# Inferring etch parameters from the self-supplied yield: F⁺ beam on tungsten

## Problem

A beam of F⁺ ions at one fixed energy strikes tungsten. A separate source can add neutral F atoms. The removal yield $y$ is the number of W atoms removed per ion in steady state. The values below are made up for this exercise and rounded as data are.

| Run | Ion flux $G_i$ (cm⁻² s⁻¹) | Neutral flux $G_n$ (cm⁻² s⁻¹) | $R=G_n/G_i$ | $y$ |
|---|---|---|---|---|
| 0a | 10¹⁴ | 0 | 0 | 0.224 |
| 0b | 2 × 10¹⁴ | 0 | 0 | 0.221 |
| 1 | 10¹⁴ | 2 × 10¹⁵ | 20 | 0.548 |
| 2 | 10¹⁴ | 2 × 10¹⁶ | 200 | 1.44 |
| 3 | 10¹⁴ | 6 × 10¹⁵ | 60 | 0.941 |

Each yield has an independent relative standard deviation of 2 %, rounding included. The fluxes are taken as exact at first.

**Find** from runs 0a to 2:

- $Y$, the yield of a fully fluorinated surface
- $\nu$, the mean number of F atoms that leave with each W atom
- $s$, the sticking probability of a neutral F atom on a free site

Find their standard deviations too. Keep run 3 as a check.

## Model

Premises:

- A fraction $\theta$ of the surface sites holds fluorine; the site density is $N_s$.
- An ion delivers $c$ F atoms, each of which stays with probability $1-\theta$. For F⁺, $c=1$.
- A neutral F atom stays with probability $s(1-\theta)$.
- Tungsten leaves by ion impact on fluorinated sites alone, so $y=Y\theta$. Bare-metal sputtering and spontaneous etching are left out.
- Fluorine that has stayed leaves only with tungsten, $\nu$ atoms per W atom.
- $Y,\nu,s,c$ do not depend on flux or coverage.

Fluorine balance:

$$N_s\frac{d\theta}{dt}=G_i\left[(sR+c)(1-\theta)-\nu Y\theta\right].$$

Steady state:

$$\theta=\frac{sR+c}{sR+c+\nu Y},\qquad \frac1y=\frac1Y+\frac{\nu}{sR+c}.$$

**Without neutrals** ($R=0$):

$$y_0=\frac{cY}{c+\nu Y}.$$

The ion flux has cancelled: each ion brings its own fluorine and also drives its removal. Flux sets the pace only. With fluence $\Phi=G_it$ and initial coverage $\theta_i$,

$$\theta(\Phi)=\theta_0+(\theta_i-\theta_0)\,e^{-(c+\nu Y)\Phi/N_s},\qquad \theta_0=\frac{c}{c+\nu Y}.$$

## What the data can determine

Put $u=1/y$, $a=1/Y$, $b=\nu/c$, $k=s/c$. Then

$$u=a+\frac{b}{1+kR}.$$

- Ion-only runs, at whatever flux, fix the single sum $a+b$. Runs with neutrals are needed to separate $a$ from $b$.
- Yields fix $\nu/c$ and $s/c$, not $\nu$, $s$ and $c$ separately. The value $c=1$ comes from the composition of the ion.

Runs 0a and 0b differ by less than the standard deviation of their difference, in accord with flux independence. Their mean is $y_0=$ 0.2225.

## Inversion

Subtract the equations for runs 1 and 2 from that for $R=0$:

$$u_0-u_j=\frac{b\,kR_j}{1+kR_j},\qquad j=1,2.$$

The ratio removes $b$:

$$q=\frac{u_0-u_1}{u_0-u_2}=\frac{R_1(1+kR_2)}{R_2(1+kR_1)}.$$

Solve for $k$, then for the rest:

$$k=\frac{qR_2-R_1}{R_1R_2(1-q)},\qquad b=(u_0-u_1)\frac{1+kR_1}{kR_1},\qquad a=u_0-b.$$

For $R_1<R_2$, a positive $k$ requires $R_1/R_2<q<1$. Here $R_1/R_2=$ 0.100 and $q=$ 0.703, so the condition is met.

Numbers: $u_0=$ 4.494, $u_1=$ 1.825, $u_2=$ 0.6944. Hence $k=$ 0.101, $b=$ 3.99, $a=$ 0.507.

## How data errors carry through

Work to first order in the errors. Let $g_j=1/(1+kR_j)$, with $g_0=1$. Since $\partial g/\partial k=-g(1-g)/k$,

$$\delta u_j=\delta a+g_j\,\delta b-b\,g_j(1-g_j)\frac{\delta k}{k}.$$

Subtract from $\delta u_0=\delta a+\delta b$ and divide by $1-g_j$:

$$\frac{\delta u_0-\delta u_j}{1-g_j}=\delta b+b\,g_j\frac{\delta k}{k},\qquad j=1,2.$$

These are two linear equations. Write $\delta b=\sum_j B_j\,\delta u_j$ and $\delta k/k=\sum_j K_j\,\delta u_j$, with $j=0,1,2$. Their solution is

| $j$ | $B_j$ | $K_j$ |
|---|---|---|
| 0 | $\dfrac{1-g_1-g_2}{(1-g_1)(1-g_2)}$ | $\dfrac{1}{b(1-g_1)(1-g_2)}$ |
| 1 | $\dfrac{g_2}{(1-g_1)(g_1-g_2)}$ | $\dfrac{-1}{b(1-g_1)(g_1-g_2)}$ |
| 2 | $\dfrac{-g_1}{(1-g_2)(g_1-g_2)}$ | $\dfrac{1}{b(1-g_2)(g_1-g_2)}$ |

and $\delta a=(1-B_0)\,\delta u_0-B_1\,\delta u_1-B_2\,\delta u_2$.

The input errors are $\sigma_{u_j}=\sigma_{y_j}/y_j^2$. For the mean of the two ion-only runs, $\sigma_{y_0}=\tfrac12\sqrt{\sigma_{0a}^2+\sigma_{0b}^2}$. Independent errors add in squares:

$$\sigma_b^2=\sum_j B_j^2\sigma_{u_j}^2,\qquad \left(\frac{\sigma_k}{k}\right)^2=\sum_j K_j^2\sigma_{u_j}^2,$$

$$\sigma_a^2=(1-B_0)^2\sigma_{u_0}^2+B_1^2\sigma_{u_1}^2+B_2^2\sigma_{u_2}^2.$$

Finally $\sigma_Y=Y^2\sigma_a$, $\sigma_\nu=c\,\sigma_b$, $\sigma_s=c\,\sigma_k$.

## Result

| Parameter | Value | Standard deviation | Run with over half the variance |
|---|---|---|---|
| $Y$ | 1.97 | 0.075 | 2 |
| $\nu$ | 3.99 | 0.065 | 0a and 0b together |
| $s$ | 0.101 | 0.0057 | 1 |

The last column tells which run to repeat for a given parameter.

**Systematic errors.**

- If all true neutral fluxes are $f$ times the stated ones, the product $kR$ must stay the same. Then $s$ is divided by $f$, while $Y$ and $\nu$ are unchanged.
- If $c$ is changed by a factor, $\nu$ and $s$ change by the same factor, while $Y$ is unchanged.

## Check with run 3

The fitted parameters predict $u_3=a+bg_3$. Its error is $\delta u_3=\sum_j L_j\,\delta u_j$, where inserting the results above gives

$$L_j=\delta_{j0}-(1-g_3)\left(B_j+b\,g_3K_j\right).$$

Here $\delta_{j0}$ is 1 for $j=0$ and 0 otherwise. The prediction is $y_3=$ 0.934 with standard deviation 0.015; the reading is 0.941. Run 3 was not used in the inversion, so the two errors are independent. The difference is smaller than their combined standard deviation, and run 3 does not contradict the model.

The measured yields are compared with the model curve $y(R)$, drawn for the inferred values $Y=$ 1.97, $\nu=$ 3.99 and $s=$ 0.101 with $c=1$. Run 3 lies close to the curve, which was fixed by the other runs alone. Even at the largest measured flux ratio, the yield is still well below $Y$, so $Y$ is reached only by extrapolation.

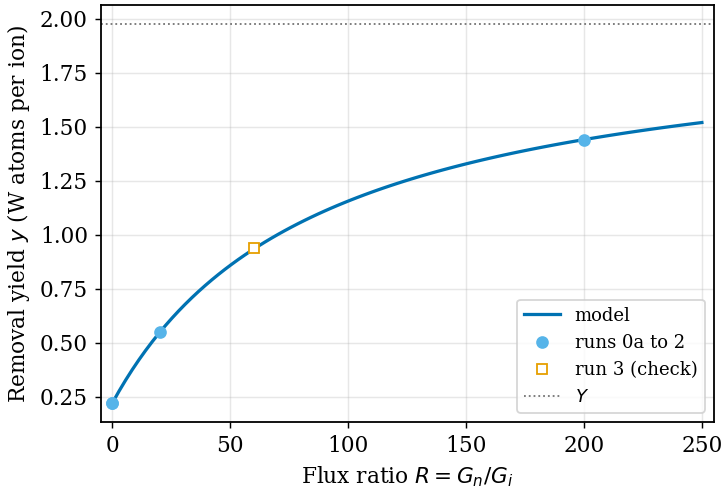

## Reading the self-supplied yield

The ion-only coverage is $\theta_0=y_0/Y=$ 0.113. The error of $u_0$ enters both factors, so they must be varied together:

$$\frac{\delta\theta_0}{\theta_0}=\frac{\delta a}{a}-\frac{\delta u_0}{u_0}.$$

This gives a standard deviation of 0.0045.

The balance at $R=0$ reads $\nu y_0=c(1-\theta_0)$. Thus a fraction $1-\theta_0=$ 0.887 of the delivered fluorine stays and later leaves with tungsten; the rest never stays. It also follows that

$$y_0=\frac{c}{\nu}(1-\theta_0)<\frac{c}{\nu}.$$

The ceiling is $c/\nu=$ 0.251 W atoms per ion. Within the model, raising $Y$ at fixed $\nu$ and $c$ brings the ion-only yield towards this ceiling, and raising the ion flux leaves it unchanged.